\section{Thickness window for non-volatile antiferroelectric memory}

An antiferroelectric film stores a bit at zero applied voltage if a built-in bias holds its internal field between two switching thresholds. The bias is a voltage, so the field that it produces depends on the film thickness, and storage is confined to a window of thickness. This page derives the window first for a work-function difference and then for a fixed charge on an isolated metal plate. The fixed charge needs a separate derivation because the capacitor that carries it also responds to the polarization of the film.

\subsection{Premises and sign conventions}

The $x$ axis points from the bottom electrode to the top electrode. Fields, displacements and polarizations are counted positive along $+x$. The premises are as follows.

\begin{enumerate}
\item The film has thickness $t$ and area $A$ and lies between flat metal faces. Fringing fields are left out. Each metal face is an equipotential, so every column of the film that runs from face to face has the same field $E$.
\item The displacement in a column is
\begin{equation}
D=\varepsilon_a E+P ,
\label{eq:constitutive}
\end{equation}
where $\varepsilon_a$ is the absolute permittivity, equal in all states. The switchable part $P$ is $0$ in an antipolar column and $+P_s$ or $-P_s$ in a polar column.
\item Two thresholds $0<E_b<E_f$ govern switching. An antipolar column turns polar along the field when $|E|$ reaches $E_f$. A polar column turns antipolar when the field component along its polarization falls to $E_b$. The thresholds depend neither on time nor on $t$.
\item No current flows through the dielectrics.
\end{enumerate}

Premise 3 gives the conditions under which a column keeps its state:
\begin{equation}
\begin{aligned}
P=0:&\quad -E_f<E<E_f,\\
P=+P_s:&\quad E>E_b,\\
P=-P_s:&\quad E<-E_b .
\end{aligned}
\label{eq:persist}
\end{equation}

At $E=0$ the first line holds and the other two fail. An unbiased film therefore returns to the antipolar state. For $E_b<E<E_f$ the first two lines hold together. This interval is the positive half-loop of the double hysteresis loop. The memory uses it by storing one bit value as the uniform antipolar state and the other as the uniform state $P=+P_s$. In this page, \emph{bistable} means that both of these uniform states persist at zero applied voltage.

\subsection{Bias from a work-function difference}

Let $W_b$ and $W_t$ be the effective work functions of the bottom and top electrodes, with any state-independent interface dipoles included. If $\phi$ is the electrostatic potential just outside a metal, its Fermi energy is $-e\phi-W$, with $e>0$ the elementary charge. The applied voltage $V$ is the Fermi-energy difference divided by $-e$, taken as bottom minus top:
\begin{equation}
V=\phi_b-\phi_t+\frac{W_b-W_t}{e}.
\end{equation}
With $\Delta W=W_t-W_b$, the electrostatic drop from bottom to top is
\begin{equation}
\phi_b-\phi_t=V+\frac{\Delta W}{e}.
\label{eq:drop}
\end{equation}

If the film alone fills the gap, the drop equals $Et$. At $V=0$ the field is
\begin{equation}
E_0=\frac{\Delta W}{e\,t},
\end{equation}
whatever the polarization, since the electrodes supply the charge that each state needs. Take $\Delta W>0$. The first two lines of \eqref{eq:persist} then require $E_b<E_0<E_f$. Multiplying by the positive thickness and dividing by the thresholds gives
\begin{equation}
\frac{\Delta W}{eE_f}<t<\frac{\Delta W}{eE_b}.
\label{eq:ideal}
\end{equation}

The distances of $E_0$ from the two thresholds are $E_f-E_0$ and $E_0-E_b$. They are equal when $E_0=(E_f+E_b)/2$, hence at
\begin{equation}
t=\frac{2\Delta W}{e(E_f+E_b)} .
\label{eq:idealmid}
\end{equation}
This thickness is the harmonic mean of the two ends of \eqref{eq:ideal}, because $E_0$ is proportional to $1/t$.

\subsection{Bias from a fixed charge}

Now place an isolated metal plate under the film. A linear coupling capacitor of capacitance $C_c$ joins the plate to the bottom electrode. The plate carries a net charge $Q>0$, which premise 4 keeps constant. Its two faces have the same effective work function, so the potential just outside the metal is the same on both sides and the plate adds no contact term of its own.

Let $v_c$ be the potential drop from the bottom electrode to the plate. The drops across the coupling capacitor and the film add up to \eqref{eq:drop}:
\begin{equation}
v_c+Et=V+\frac{\Delta W}{e}.
\label{eq:loop}
\end{equation}

Gauss's law gives the charge on the plate. The face towards the film carries $A(\varepsilon_aE+\bar P)$, where $\bar P$ is the area average of $P$. The face towards the coupling capacitor carries $-C_cv_c$, because a positive $v_c$ puts the plate at the lower potential. Therefore
\begin{equation}
Q=A(\varepsilon_aE+\bar P)-C_cv_c .
\label{eq:gauss}
\end{equation}

Divide by $A$ and write $q=Q/A$ and $\kappa=C_c/A$. Both quantities refer to the area of the film. Equation \eqref{eq:gauss} becomes
\begin{equation}
v_c=\frac{\varepsilon_aE+\bar P-q}{\kappa}.
\end{equation}
Insert this into \eqref{eq:loop} and collect the terms in $E$:
\begin{equation}
E\left(t+\frac{\varepsilon_a}{\kappa}\right)
=V+\frac{\Delta W}{e}+\frac{q}{\kappa}-\frac{\bar P}{\kappa}.
\end{equation}

Three combinations make the result easy to read:
\begin{equation}
U=\frac{\Delta W}{e}+\frac{q}{\kappa},\qquad
U_P=\frac{P_s}{\kappa},\qquad
\ell=\frac{\varepsilon_a}{\kappa}.
\label{eq:defs}
\end{equation}
$U$ is the equivalent bias: a fixed charge enters it as a work-function difference $eq/\kappa$ would. $U_P$ is the voltage by which a fully polar film opposes the bias. The length $\ell$ is the film thickness whose background capacitance equals $C_c$. If a fraction $f$ of the area is polar along $+x$ and the rest is antipolar, then $\bar P=fP_s$ and
\begin{equation}
E=\frac{V+U-fU_P}{t+\ell}.
\label{eq:field}
\end{equation}

\subsection{The window}

Set $V=0$ and take $U>0$. The uniform antipolar state has $f=0$ and the uniform polar state has $f=1$. Their fields differ:
\begin{equation}
E_A=\frac{U}{t+\ell},\qquad
E_P=\frac{U-U_P}{t+\ell}.
\label{eq:twofields}
\end{equation}
By \eqref{eq:persist}, the antipolar state persists if $E_A<E_f$ and the polar state persists if $E_P>E_b$. Solving each inequality for $t$ gives
\begin{equation}
\boxed{\;
\frac{U}{E_f}-\ell<t<\frac{U-U_P}{E_b}-\ell
\;}
\label{eq:window}
\end{equation}
together with $t>0$. Call the left end $t_{\min}$ and the right end $t_{\max}$.

If $\kappa\to\infty$ at constant $U$, both $U_P$ and $\ell$ vanish, and \eqref{eq:window} becomes \eqref{eq:ideal} with $\Delta W/e$ replaced by $U$. At finite $\kappa$ the lower end moves down by $\ell$, while the upper end moves down by $\ell+U_P/E_b$. The window is thus narrower by $U_P/E_b$.

The ends are in the right order, $t_{\min}<t_{\max}$, if $UE_b<(U-U_P)E_f$, that is, if
\begin{equation}
U>\frac{E_f}{E_f-E_b}\,U_P .
\label{eq:exist}
\end{equation}
For electrodes with equal work functions, $U=q/\kappa$ and the capacitance cancels:
\begin{equation}
Q>\frac{E_f}{E_f-E_b}\,P_sA .
\label{eq:charge}
\end{equation}
The factor in front of $P_sA$ is greater than one, so the fixed charge must exceed the polarization charge of the film. A larger coupling capacitance at the same $Q$ cannot replace missing charge.

The area of the coupling capacitor offers a way to supply that charge. Let this capacitor have area $rA$, thickness $d$, absolute permittivity $\varepsilon_i$ and fixed charge $\sigma_c$ per unit of its own area. Then $q=r\sigma_c$ and $\kappa=r\varepsilon_i/d$, so that
\begin{equation}
\frac{q}{\kappa}=\frac{\sigma_cd}{\varepsilon_i},\qquad
U_P=\frac{P_sd}{r\varepsilon_i},\qquad
\ell=\frac{\varepsilon_ad}{r\varepsilon_i}.
\label{eq:area}
\end{equation}
The bias does not depend on $r$, whereas $U_P$ and $\ell$ fall as $1/r$. With \eqref{eq:charge}, the area ratio must satisfy
\begin{equation}
r>r_{\min}=\frac{P_s}{\sigma_c}\,\frac{E_f}{E_f-E_b}.
\label{eq:rmin}
\end{equation}

\subsection{Equal margins}

The applied voltage at which the uniform antipolar state begins to switch follows from \eqref{eq:field} with $f=0$ and $E=E_f$. The voltage at which the uniform polar state begins to switch back follows with $f=1$ and $E=E_b$:
\begin{equation}
V_{\uparrow}=E_f(t+\ell)-U,\qquad
V_{\downarrow}=E_b(t+\ell)+U_P-U .
\label{eq:thresholds}
\end{equation}
The window \eqref{eq:window} is equivalent to $V_{\downarrow}<0<V_{\uparrow}$. The bias $U$ shifts both voltages by the same amount and leaves their separation unchanged.

The margins against a disturbing voltage are $V_{\uparrow}$ and $-V_{\downarrow}$. The first rises with $t$ and the second falls with $t$, so the smaller of the two is largest where they are equal. Setting $V_{\uparrow}=-V_{\downarrow}$ gives
\begin{equation}
(E_f+E_b)(t+\ell)=2U-U_P ,
\end{equation}
and the thickness of equal margins is
\begin{equation}
\boxed{\;
t^*=\frac{2U-U_P}{E_f+E_b}-\ell
\;}
\label{eq:mid}
\end{equation}
For $\kappa\to\infty$ this becomes \eqref{eq:idealmid}. The field margins $E_f-E_A$ and $E_P-E_b$ are the voltage margins divided by $t+\ell$, so they are equal at the same thickness.

The common voltage margin is found by inserting $t^*$ into $V_{\uparrow}$:
\begin{equation}
V_m=\frac{E_f(2U-U_P)}{E_f+E_b}-U
=\frac{(E_f-E_b)U-E_fU_P}{E_f+E_b}.
\label{eq:margin}
\end{equation}
It is positive exactly when \eqref{eq:exist} holds.

\subsection{Writing and erasing}

Switching changes $f$ and thereby the field. A write voltage must therefore drive the film to the end of the transition as well as start it. While $f$ grows from 0 to 1, the field \eqref{eq:field} falls. It stays at or above $E_f$ throughout if
\begin{equation}
V\ge V_{\uparrow}+U_P .
\label{eq:write}
\end{equation}
Every column then becomes polar. When $V$ returns to zero, the field falls to $E_P>E_b$, and the polar state remains.

To erase, $f$ must go from 1 to 0. The field rises as $f$ falls, so it must still be at or below $E_b$ at $f=0$. It must also stay above $-E_f$ at $f=1$, where it is lowest, so that no column switches to $-P_s$. The two demands read
\begin{equation}
-E_f(t+\ell)-U+U_P<V\le V_{\downarrow}-U_P .
\label{eq:erase}
\end{equation}
This interval is not empty. Inside the window, $E_b(t+\ell)<U-U_P<E_f(t+\ell)-U_P$, hence $(E_f-E_b)(t+\ell)>U_P$, and the required inequality $(E_f+E_b)(t+\ell)>U_P$ follows. When $V$ returns to zero, the field rises to $E_A<E_f$, and the antipolar state remains.

At $t^*$ the smallest sufficient write voltage is $V_m+U_P$, and the erase voltage of smallest magnitude is $-(V_m+U_P)$.

\subsection{Retention of the fixed charge}

Relax premise 4 for the plate and let its charge decay slowly from $Q$ to $\eta Q$, with $0\le\eta\le1$. Let the electrodes have equal work functions and let the film have thickness $t^*$. The bias is then $\eta U$. The polar state persists as long as $\eta U-U_P>E_b(t^*+\ell)$. By \eqref{eq:thresholds} with $V_{\downarrow}=-V_m$, the right-hand side is $U-U_P-V_m$, so the condition is
\begin{equation}
\eta>1-\frac{V_m}{U}.
\label{eq:retention}
\end{equation}
The antipolar state survives the decay, since its field falls from $E_A$ towards zero. Loss of fixed charge therefore endangers the polar bit value alone.

\subsection{Numerical illustration: a model PbZrO$_3$ film}

The film is a model of PbZrO$_3$ with assumed parameters, and the results are those of the model. The assumed thresholds are $E_f=$ 500 kV/cm and $E_b=$ 250 kV/cm. The assumed polarization is $P_s=$ 0.3 C/m$^2$, and the assumed relative permittivity of the film is 150. The coupling dielectric has an assumed relative permittivity of 20.

The design sets $d=$ 20 nm, $r=$ 100 and $\sigma_c=$ 0.022 C/m$^2$. Both electrodes have the same work function, so the bias comes from the fixed charge alone.

\begin{enumerate}
\item Equation \eqref{eq:rmin} gives $r_{\min}=$ 27.3. The chosen area ratio is larger, so a window exists.
\item Equations \eqref{eq:defs} and \eqref{eq:area} give $U=$ 2.48 V, $U_P=$ 0.339 V and $\ell=$ 1.50 nm. The same bias $U$ from electrodes alone would take a work-function difference of 2.48 eV.
\item Equation \eqref{eq:window} gives a window from 48.2 nm to 84.3 nm.
\item Equation \eqref{eq:mid} gives equal margins at $t^*=$ 60.2 nm, and \eqref{eq:margin} gives $V_m=$ 0.602 V.
\item At $t^*$, a write voltage of 0.941 V and an erase voltage of $-$0.941 V are sufficient. The lower limit in \eqref{eq:erase} is $-$5.23 V, so the erase voltage is allowed.
\item By \eqref{eq:retention}, the polar state at $t^*$ persists until the plate has lost 24.2 per cent of its charge.
\end{enumerate}

A film of 90 nm shows what the polarization term does. Without $U_P$ and $\ell$, the upper end of the window would be $U/E_b=$ 99.4 nm, and this film would seem to store both states. With them, its polar field at zero voltage is 235 kV/cm. This is below $E_b$, so the polar state is lost.

The window opens at $r_{\min}$ and widens as the area ratio grows, because its upper end rises more than its lower end. The curves are the two ends of \eqref{eq:window} against $r$, with $d=$ 20 nm, $\sigma_c=$ 0.022 C/m$^2$ and the material parameters held fixed. The film of 90 nm lies above the window at the design value $r=$ 100, but a larger area ratio brings it inside.

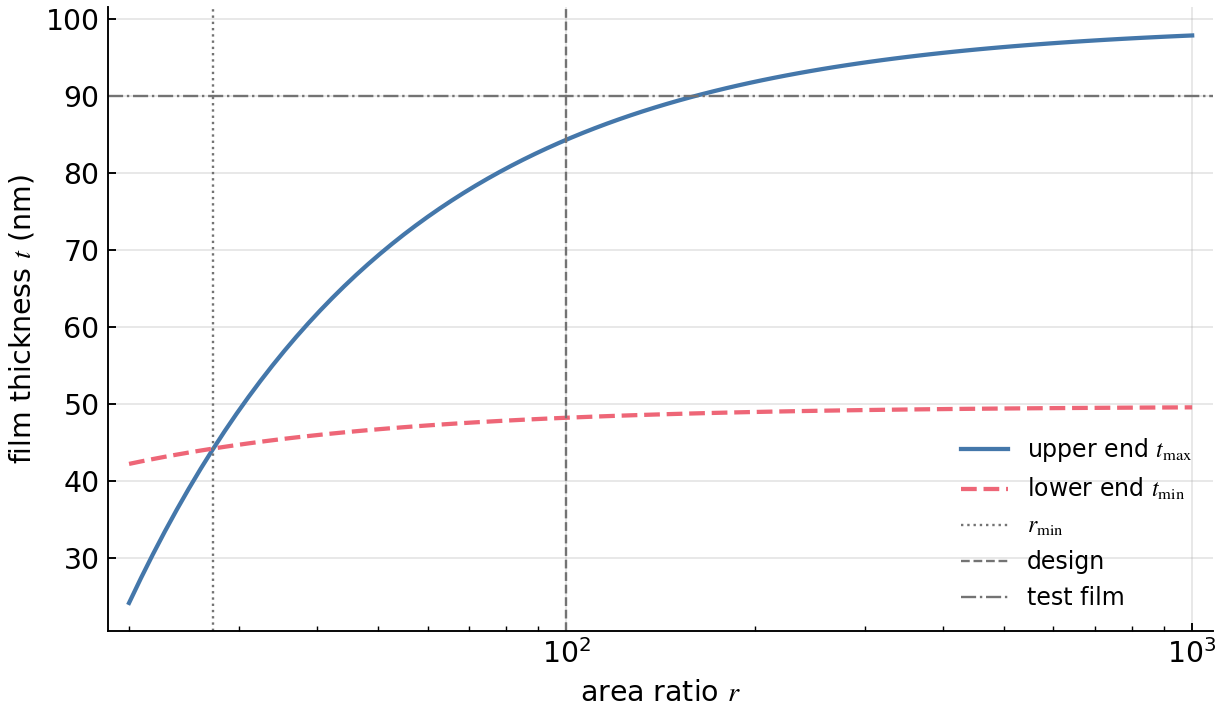

